# Dopant tail after shut-off: spacer thickness and leftover sheet density

**Conventions.** The growth rate $G$ is constant and positive. The depth coordinate $z$ points along the growth direction and is zero at the plane where the dopant source is shut off. $N(z)$ is the number of dopant atoms per volume of crystal, and $\Sigma$ is the number of dopant atoms per area that ride on the growth surface. Both count atoms, whatever their charge state. The source stops at once at shut-off, and an atom stays at the depth where it is built in. Logarithms are natural.

## Problem 1. From the surface population to an exponential tail

After shut-off, a surface atom is built into the crystal with probability $a\,dz$ while the thickness $dz$ grows, and it desorbs with probability $b\,dz$. The coefficients $a>0$ and $b\ge 0$ are constant. At shut-off the surface holds $\Sigma_0$ atoms per area.

(a) Find $\Sigma(z)$ and $N(z)$.

(b) Find how many atoms per area are finally built in and how many desorb, if growth continues without end.

### Solution

(a) Both processes remove atoms from the surface, and no atoms arrive. The balance for a thickness $dz$ is therefore

$$\frac{d\Sigma}{dz}=-(a+b)\,\Sigma .$$

With $\Sigma(0)=\Sigma_0$ its solution is

$$\Sigma(z)=\Sigma_0\,e^{-z/L},\qquad L=\frac{1}{a+b}.$$

The atoms built in per area while $dz$ grows number $a\Sigma\,dz$. Spread over the volume per area $dz$, they give the density

$$N(z)=a\,\Sigma(z)=N_0\,e^{-z/L},\qquad N_0=a\,\Sigma_0 .$$

The length $L$ is the decay length: over each thickness $L$ the density falls by the factor $e$.

(b) Integration of the two loss terms gives

$$\int_0^\infty a\Sigma\,dz=\frac{a}{a+b}\,\Sigma_0=N_0L,\qquad \int_0^\infty b\Sigma\,dz=\frac{b}{a+b}\,\Sigma_0 .$$

Their sum is $\Sigma_0$, so every atom is accounted for. The tail holds $N_0L$ atoms per area. This number equals the initial surface population $\Sigma_0$ if $b=0$, and it is smaller than $\Sigma_0$ if $b>0$.

## Problem 2. The density reached at shut-off

Before shut-off, a doped layer of thickness $w$ is grown on a surface that is free of the dopant at the start. The source delivers $s$ atoms per area and per grown thickness, and the coefficients $a$ and $b$ are those of Problem 1. Let $x$ be the thickness grown since the source was opened.

(a) Find the density in the doped layer and its value at shut-off.

(b) Compare the atoms missing from the doped layer, relative to a layer with the plateau density throughout, with the atoms in the tail. The tail grows in the same crystal.

### Solution

(a) The supply adds a constant term to the surface balance:

$$\frac{d\Sigma}{dx}=s-\frac{\Sigma}{L},\qquad \Sigma(0)=0 .$$

The solution is $\Sigma(x)=sL\,(1-e^{-x/L})$. Multiplication by $a$ gives

$$N(x)=N_{\rm p}\left(1-e^{-x/L}\right),\qquad N_{\rm p}=a\,s\,L .$$

$N_{\rm p}$ is the plateau density, which the layer approaches for $x\gg L$. The surface population is continuous at shut-off, because the source delivers a finite number of atoms per thickness. The tail in the same crystal therefore starts at

$$N_0=N_{\rm p}\left(1-e^{-w/L}\right).$$

Without desorption, $aL=1$ and the plateau density equals the supply, $N_{\rm p}=s$.

(b) The missing atoms per area are

$$\int_0^w\left[N_{\rm p}-N(x)\right]dx=N_{\rm p}\int_0^w e^{-x/L}\,dx=N_{\rm p}L\left(1-e^{-w/L}\right)=N_0L .$$

This is the content of the tail found in Problem 1. Doped layer and tail together thus contain $N_{\rm p}w$ atoms per area. Surface riding shifts part of the dose to greater $z$ and leaves the total dose at $N_{\rm p}w$.

## Problem 3. A change of crystal at the shut-off plane

At $z=0$ the source is shut off and the growing crystal changes from material 1 to material 2. The coefficients change from $a_1,b_1$ to $a_2,b_2$, and the surface population $\Sigma_0$ is carried across the plane unchanged. The last density in material 1 is $N_1$.

(a) Find the density $N_0$ at the start of material 2 and the total content of the tail.

(b) Specialise to $b_1=b_2=0$.

### Solution

(a) The last density in material 1 is $N_1=a_1\Sigma_0$, and the first density in material 2 is $N_0=a_2\Sigma_0$. Division gives

$$N_0=\frac{a_2}{a_1}\,N_1 .$$

The surface population is continuous, while the density in the crystal jumps if $a_1\ne a_2$. With $L_2=1/(a_2+b_2)$ the tail contains

$$N_0L_2=\frac{a_2}{a_1(a_2+b_2)}\,N_1$$

atoms per area.

(b) Without desorption $a_1=1/L_1$ and $a_2=1/L_2$. Then

$$N_0=N_1\,\frac{L_1}{L_2},\qquad N_0L_2=N_1L_1=\Sigma_0 .$$

A shorter decay length in material 2 raises the starting density and leaves the content of the tail unchanged. The density that enters a spacer calculation in material 2 is $N_0$, taken on the side of material 2.

## Problem 4. The spacer for a density limit

A tail $N(z)=N_0e^{-z/L}$ runs into a layer in which the dopant density may not exceed $N_{\rm t}$, with $0<N_{\rm t}<N_0$. The first part of the layer, of thickness $z_N$, serves as a spacer and is exempt from the limit.

(a) Find the smallest $z_N$.

(b) Find the extra thickness needed if the limit is lowered by a factor of 10.

### Solution

(a) The density falls monotonically with $z$. The limit is therefore met everywhere beyond the spacer if it is met at the end of the spacer. The smallest thickness follows from $N_0e^{-z_N/L}=N_{\rm t}$:

$$\boxed{z_N=L\ln\frac{N_0}{N_{\rm t}}}$$

The premise $N_{\rm t}<N_0$ makes the logarithm positive. For $N_{\rm t}\ge N_0$ the limit is met from the start, and the required thickness is zero.

(b) Replacement of $N_{\rm t}$ by $N_{\rm t}/10$ adds

$$L\ln\frac{10N_0}{N_{\rm t}}-L\ln\frac{N_0}{N_{\rm t}}=L\ln 10,$$

which is 2.30 $L$. The extra thickness per decade is the same for every starting density.

## Problem 5. What the spacer holds and what it lets through

The spacer of Problem 4 is in place.

(a) Find the dopant atoms per area inside the spacer and beyond it, for a layer that continues without end.

(b) Find the mean distance of the atoms beyond the spacer from the end of the spacer.

(c) The layer continues for a finite thickness $d$ beyond the spacer. Find its dopant content per area.

### Solution

(a) The content of the spacer is

$$\int_0^{z_N}N_0e^{-z/L}\,dz=N_0L\left(1-e^{-z_N/L}\right)=(N_0-N_{\rm t})\,L ,$$

because $e^{-z_N/L}=N_{\rm t}/N_0$. Beyond the spacer lie

$$\boxed{S=\int_{z_N}^{\infty}N_0e^{-z/L}\,dz=N_0L\,e^{-z_N/L}=N_{\rm t}L}$$

atoms per area. The two parts add up to $N_0L$. The fraction that passes the spacer is $N_{\rm t}/N_0$, the same ratio by which the density has fallen.

Without desorption, $L=1/a$ and the surface population at the end of the spacer is $\Sigma(z_N)=N_{\rm t}/a=N_{\rm t}L$. The leftover sheet density is then the population that still rides on the surface at that moment.

(b) Let $y=z-z_N$. The density beyond the spacer is $N_{\rm t}e^{-y/L}$, and the mean distance is

$$\bar y=\frac{1}{N_{\rm t}L}\int_0^\infty y\,N_{\rm t}e^{-y/L}\,dy=\frac{N_{\rm t}L^2}{N_{\rm t}L}=L .$$

The leftover atoms thus lie at a mean distance of one decay length from the spacer, whatever the spacer thickness.

(c) Integration over $0\le y\le d$ gives

$$S_d=N_{\rm t}L\left(1-e^{-d/L}\right)<N_{\rm t}L .$$

A design that keeps $N_{\rm t}L$ below a sheet limit therefore keeps the content of every finite layer below it too.

## Problem 6. Two limits at once

Beyond the spacer, the density may not exceed $N_{\rm t}$ and the sheet density of the endless tail may not exceed $S_{\rm t}$. Both limits are exceeded without a spacer: $N_0>N_{\rm t}$ and $N_0L>S_{\rm t}$.

(a) Find the spacer $z_S$ that the sheet limit requires.

(b) Decide which limit sets the thickness.

### Solution

(a) A spacer of thickness $z$ lets $N_0L\,e^{-z/L}$ atoms per area through. Setting this equal to $S_{\rm t}$ gives

$$z_S=L\ln\frac{N_0L}{S_{\rm t}} .$$

(b) The difference of the two thicknesses is

$$z_S-z_N=L\ln\frac{N_0L}{S_{\rm t}}-L\ln\frac{N_0}{N_{\rm t}}=L\ln\frac{N_{\rm t}L}{S_{\rm t}} .$$

The starting density has dropped out. The sheet limit demands the thicker spacer if $S_{\rm t}<N_{\rm t}L$, and the density limit does if $S_{\rm t}>N_{\rm t}L$. The required thickness is the larger of $z_N$ and $z_S$. At the end of a spacer of thickness $z_S$ the density is $S_{\rm t}/L$.

## Problem 7. A decay length that was set too short

A spacer of thickness $z_{\rm s}$ was planned with the decay length $L$. The actual decay length is $\lambda L$ with $\lambda>1$. There is no desorption, and the surface population $\Sigma_0$ at shut-off is the same in both cases. Let $M=e^{z_{\rm s}/L}$ be the planned reduction factor.

(a) Find by what factors the sheet density beyond the spacer and the density at its end differ from the plan.

(b) Find how $z_S$ and $z_N$ must be changed.

### Solution

(a) Without desorption the sheet density beyond the spacer is the surface population at its end. The plan was $\Sigma_0e^{-z_{\rm s}/L}=\Sigma_0/M$. The actual value is $\Sigma_0e^{-z_{\rm s}/(\lambda L)}=\Sigma_0M^{-1/\lambda}$. The ratio is

$$\frac{S_{\rm actual}}{S_{\rm planned}}=M^{\,1-1/\lambda}>1 .$$

The density is the surface population divided by the decay length, so its ratio carries a further factor $1/\lambda$:

$$\frac{N_{\rm actual}}{N_{\rm planned}}=\frac{M^{\,1-1/\lambda}}{\lambda} .$$

The exponent $1-1/\lambda$ is positive, so both ratios grow with $M$.

(b) With $N_0L=\Sigma_0$ the sheet limit requires $z_S=L\ln(\Sigma_0/S_{\rm t})$. The logarithm does not contain $L$, so the new thickness is

$$z_S'=\lambda\,z_S .$$

The density limit requires $z_N=L\ln[\Sigma_0/(LN_{\rm t})]$. Replacement of $L$ by $\lambda L$ gives

$$z_N'=\lambda L\ln\frac{\Sigma_0}{\lambda LN_{\rm t}}=\lambda z_N-\lambda L\ln\lambda .$$

The second term arises because the same surface population, built in over a longer distance, starts with a lower density.

## Problem 8. Mg tail into AlGaN above a p-type region

A Mg-doped p-type GaN region of thickness 60 nm is grown on a Mg-free surface. Its plateau density would be 3 × 10¹⁹ $\mathrm{cm^{-3}}$. At its top the Mg source is shut off, and an AlGaN layer of thickness 200 nm follows. The first part of the AlGaN is a spacer. In the remaining, active part the Mg density may not exceed $N_{\rm t}=$ 10¹⁷ $\mathrm{cm^{-3}}$, and the Mg sheet density of the tail beyond the spacer may not exceed $S_{\rm t}=$ 5 × 10¹⁰ $\mathrm{cm^{-2}}$.

The model assumes that Mg does not desorb and that the surface population is carried unchanged from GaN to AlGaN. The decay lengths are assumed to be $L_1=$ 20 nm in GaN and $L_2=$ 10 nm in AlGaN. All results below are those of this model.

(a) Find the surface population at shut-off and the Mg density at the start of the AlGaN.

(b) Find the spacer for the density limit and the sheet density it leaves.

(c) Find the spacer that meets both limits.

(d) The decay length in AlGaN is now assumed to be longer by the factor $\lambda=$ 1.2. Test the spacer of part (c) and correct it.

(e) Draw up the balance of all Mg atoms for the corrected design.

### Solution

(a) By Problem 2, the last density in the GaN is

$$N_1=N_{\rm p}\left(1-e^{-w/L_1}\right),$$

which is 2.85 × 10¹⁹ $\mathrm{cm^{-3}}$. By Problem 3 without desorption, the surface population is $\Sigma_0=N_1L_1$, or 5.70 × 10¹³ $\mathrm{cm^{-2}}$. The tail in the AlGaN starts at $N_0=\Sigma_0/L_2$, or 5.70 × 10¹⁹ $\mathrm{cm^{-3}}$. This is higher than $N_1$ by the factor $L_1/L_2=$ 2.

(b) Problem 4 gives

$$z_N=L_2\ln\frac{N_0}{N_{\rm t}},$$

which is 63.5 nm. By Problem 5, the sheet density beyond this spacer is $N_{\rm t}L_2$, or 1.00 × 10¹¹ $\mathrm{cm^{-2}}$. The whole tail contains $N_0L_2=\Sigma_0$, so the fraction that passes the spacer is 0.00175.

If $N_1$ were inserted in place of $N_0$, the thickness would come out as 56.5 nm. It would be too small by $L_2\ln(L_1/L_2)$, or 6.93 nm.

(c) The leftover sheet density of part (b) exceeds $S_{\rm t}$. By Problem 6 the sheet limit therefore sets the thickness:

$$z_S=L_2\ln\frac{\Sigma_0}{S_{\rm t}},$$

which is 70.4 nm. At the end of this spacer the Mg density is $S_{\rm t}/L_2$, or 5.00 × 10¹⁶ $\mathrm{cm^{-3}}$, below $N_{\rm t}$. Both limits are met.

(d) The planned reduction factor is $M=\Sigma_0/S_{\rm t}=$ 1140. By Problem 7, the sheet density beyond the unchanged spacer rises by the factor $M^{1-1/\lambda}=$ 3.23, to 1.62 × 10¹¹ $\mathrm{cm^{-2}}$. The density at the end of the spacer becomes 1.35 × 10¹⁷ $\mathrm{cm^{-3}}$. Both limits are now exceeded.

The corrected spacer for the sheet limit is $\lambda z_S$, or 84.5 nm. At its end the density is $S_{\rm t}/(\lambda L_2)$, or 4.17 × 10¹⁶ $\mathrm{cm^{-3}}$. This lies below $N_{\rm t}$, so the corrected spacer meets both limits. It leaves 116 nm of the AlGaN layer for the active part.

The two curves start together and separate as the spacer grows, so that the one for the longer decay length is still above $S_{\rm t}$ at $z_S$ and comes down to it only at $\lambda z_S$. They show the Mg sheet density of the endless tail beyond the spacer against the spacer thickness, for decay lengths of 10 nm and 12 nm in AlGaN, with the surface population at shut-off held at $\Sigma_0=$ 5.70 × 10¹³ $\mathrm{cm^{-2}}$.

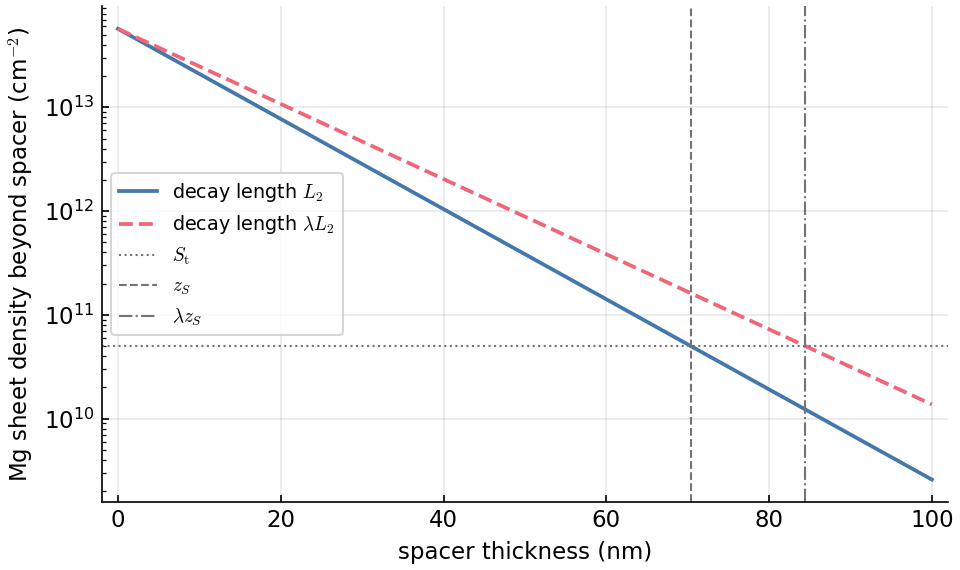

(e) Without desorption the source has delivered $N_{\rm p}w$ atoms per area. The GaN keeps $N_{\rm p}w-\Sigma_0$, and the spacer takes up $\Sigma_0-S_{\rm t}$. The active part has the finite thickness $d=D-\lambda z_S$, where $D$ is the thickness of the whole AlGaN layer. It takes up $S_{\rm t}(1-e^{-d/(\lambda L_2)})$, and the rest still rides on the surface when the AlGaN is complete.

| Place | Mg atoms per area ($\mathrm{cm^{-2}}$) |
|---|---|
| p-type GaN region | 1.23 × 10¹⁴ |
| AlGaN spacer | 5.70 × 10¹³ |
| Active AlGaN | 5.00 × 10¹⁰ |
| Surface at the end of the AlGaN | 3.29 × 10⁶ |
| Sum | 1.80 × 10¹⁴ |

Of all Mg delivered, the fraction $\Sigma_0/(N_{\rm p}w)=$ 0.317 leaves the GaN region on the growth surface. The corrected spacer reduces this population to $S_{\rm t}$ before the active part begins.